# Sublinear pressure law of the silicon-emission plateau

## Problem

A silicon wafer undergoes rapid thermal oxidation at 1000 °C in O₂ diluted with an inert gas. Three runs use oxygen partial pressures $P$ of 2.5 kPa, 10 kPa and 40 kPa. Their growth rates are compared at an oxide thickness $X$ = 6 nm. The model has five premises.

1. The oxide is planar, with the silicon interface at $x=0$ and the outer surface at $x=X$. The sole oxidant is dissolved O₂, whose concentration is uniform and proportional to $P$.
2. The growth rate $R$ is the thickness of oxide formed at the interface per unit time. For each SiO₂ unit formed there, $\nu$ silicon atoms are emitted into the oxide. With $N$ units per volume, the emitted flux is $J=\nu NR$.
3. Emitted silicon, of concentration $c(x)$, hinders the interface reaction according to $R=R_0[1-c(0)/c_s]$. Here $c_s$ is a saturation concentration, and the unhindered rate $R_0$ is proportional to $P$.
4. Emitted silicon diffuses with coefficient $D$ and is oxidised at the rate $\kappa c$ per volume, with $\kappa\propto P$. Its profile is steady at each thickness, the oxide is treated as at rest, and the outer surface is a perfect sink.
5. The parameters $D$, $\nu$, $N$ and $c_s$ are independent of $P$.

The following values are assumed for this temperature, so the numerical results belong to the model.

| Parameter | Assumed value |
|---|---|
| $R_0$ at 10 kPa | 0.02 nm/s |
| $\kappa$ at 10 kPa | 1 s⁻¹ |
| $D$ | 1 nm²/s |
| $\nu$ | 0.01 |
| $N$ | 2 × 10²² cm⁻³ |
| $c_s$ | 2 × 10¹⁸ cm⁻³ |

**(a)** Derive $R(X)$ and its thickness-independent plateau $R_p$.

**(b)** Find the local exponent $n=d\ln R_p/d\ln P$.

**(c)** Evaluate both for the three runs, and check that the given thickness lies on the plateau.

**(d)** Decide whether $n<1$ proves that atomic oxygen takes part.

## Solution

### (a) From the silicon profile to the plateau

**Predict first:** which length can be built from $D$ and $\kappa$?

It is the decay length $L=\sqrt{D/\kappa}$. The steady profile obeys

$$D\,c''=\kappa c,\qquad -D\,c'(0)=J,\qquad c(X)=0.$$

The function $\sinh[(X-x)/L]$ satisfies the equation and the surface condition. The flux condition fixes its amplitude:

$$c(x)=\frac{JL}{D}\,\frac{\sinh[(X-x)/L]}{\cosh(X/L)},\qquad c(0)=\frac{\nu NR}{\sqrt{D\kappa}}\tanh\frac{X}{L}.$$

**Predict:** as the oxide thickens, does the hindrance grow without limit?

It levels off, because the hyperbolic tangent tends to 1. Insert $c(0)$ into premise 3 and solve for $R$:

$$R(X)=\frac{R_0}{1+\beta\tanh(X/L)},\qquad \beta=\frac{\nu NR_0}{c_s\sqrt{D\kappa}}.$$

The rate starts at $R_0$ and, for $X\gg L$, settles at

$$\boxed{R_p=\frac{R_0}{1+\beta}}$$

### (b) The pressure exponent

**Predict:** both $R_0$ and $\kappa$ are proportional to $P$. Does the pressure cancel from $\beta$?

It does not. On the plateau the silicon is consumed within a layer of depth $L\propto P^{-1/2}$, so its removal velocity $J/c(0)=\kappa L=\sqrt{D\kappa}$ grows as $P^{1/2}$. Hence $\beta\propto P/P^{1/2}=P^{1/2}$, and $d\beta/d\ln P=\beta/2$. Differentiating $\ln R_p=\ln R_0-\ln(1+\beta)$ gives

$$\boxed{n=1-\frac{\beta}{2(1+\beta)}=\frac{2+\beta}{2(1+\beta)}}$$

Since $dn/d\beta=-1/[2(1+\beta)^2]$ is negative, $n$ falls from 1 at small $\beta$ to 1/2 at large $\beta$. In the latter limit $c(0)$ approaches $c_s$, and silicon removal sets the rate: $R_p\to c_s\sqrt{D\kappa}/(\nu N)$. These results hold under premises 1 to 5, with $X\gg L$ at each pressure considered.

### (c) The numbers

At 10 kPa the decay length is $L$ = 1 nm and the removal velocity is $\sqrt{D\kappa}$ = 1 nm/s. The units cancel in $\beta$:

$\beta$ = (0.01)(2 × 10²² cm⁻³)(0.02 nm/s) / [(2 × 10¹⁸ cm⁻³)(1 nm/s)] = 2.

Therefore $R_p$ = (0.02 nm/s)/(1 + 2) = 0.00667 nm/s.

**Predict:** by what factor does $R_p$ rise when this pressure is quadrupled?

The rate $R_0$ quadruples while $\beta$ doubles, which gives a factor of 2.40.

| $P$ (kPa) | $R_0$ (nm/s) | $L$ (nm) | $\beta$ | $R_p$ (nm/s) | $n$ |
|---|---|---|---|---|---|
| 2.5 | 0.00500 | 2 | 1 | 0.00250 | 0.750 |
| 10 | 0.02 | 1 | 2 | 0.00667 | 0.667 |
| 40 | 0.0800 | 0.500 | 4 | 0.0160 | 0.600 |

To check the plateau condition, put $u=X/L$:

$$\frac{R(X)}{R_p}-1=\frac{\beta(1-\tanh u)}{1+\beta\tanh u}<\coth u-1.$$

This bound decreases with $u$, so it is largest at the lowest pressure, where $u$ = 3. All three rates therefore lie within 0.50 % of their plateau values.

### (d) Is atomic oxygen needed?

**Predict:** could a mechanism with oxygen atoms give the same exponents?

For an equilibrium O₂ ⇌ 2 O with dilute atoms, the law of mass action makes the atom concentration proportional to $P^{1/2}$. Parallel first-order reactions of molecules and atoms then give $\tilde R=aP+bP^{1/2}$, with positive constants $a$ and $b$. With $z=(a/b)P^{1/2}$, the local exponent is

$$\tilde n=1-\frac{1}{2(1+z)}.$$

It spans the same interval as $n$, but it *rises* with pressure.

The slope $\Delta\ln R_p/\Delta\ln P$ between two runs is the mean of $n$ over $\ln P$. In the emission model it *falls*, from 0.708 for the lower pair of pressures to 0.632 for the upper pair. An exponent between 1/2 and 1 thus does not prove that atomic oxygen takes part: premises 1 to 5 produce it with O₂ alone. The direction in which the exponent changes with pressure separates the two rate laws.

The local pressure exponent of each rate law is plotted against $P$, with $n$ calculated from the assumed parameters for an oxide with $X\gg L$ at every pressure. The ratio $a/b$ is chosen so that $\tilde n$ and $n$ both equal 0.667 at 10 kPa, where the exponent alone cannot tell the mechanisms apart. As the pressure increases, $n$ falls through the values of the three runs towards 1/2, while $\tilde n$ rises towards 1.

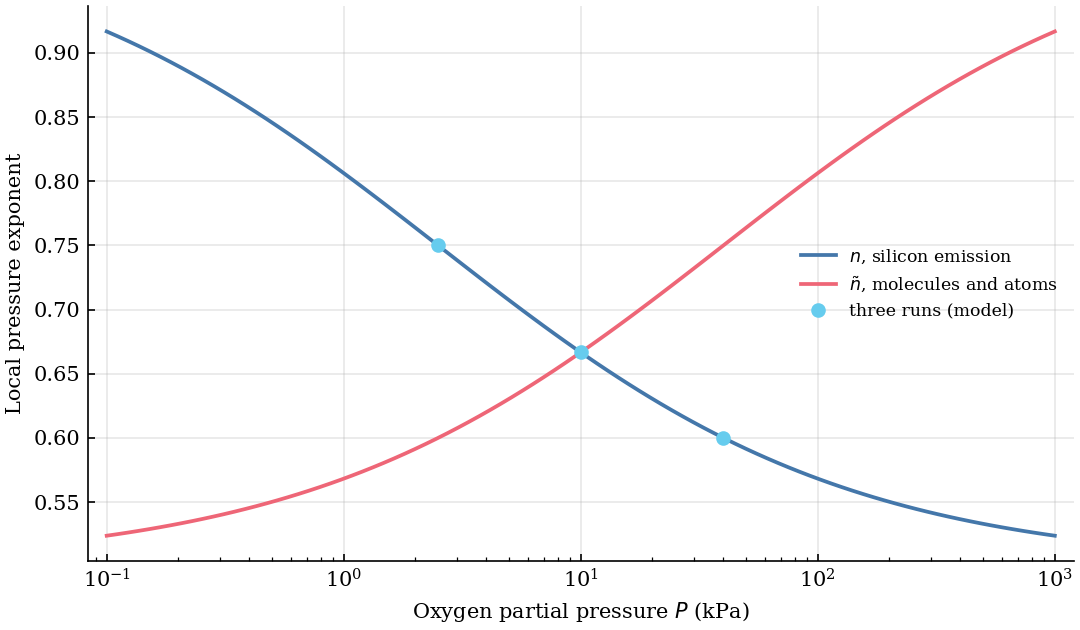

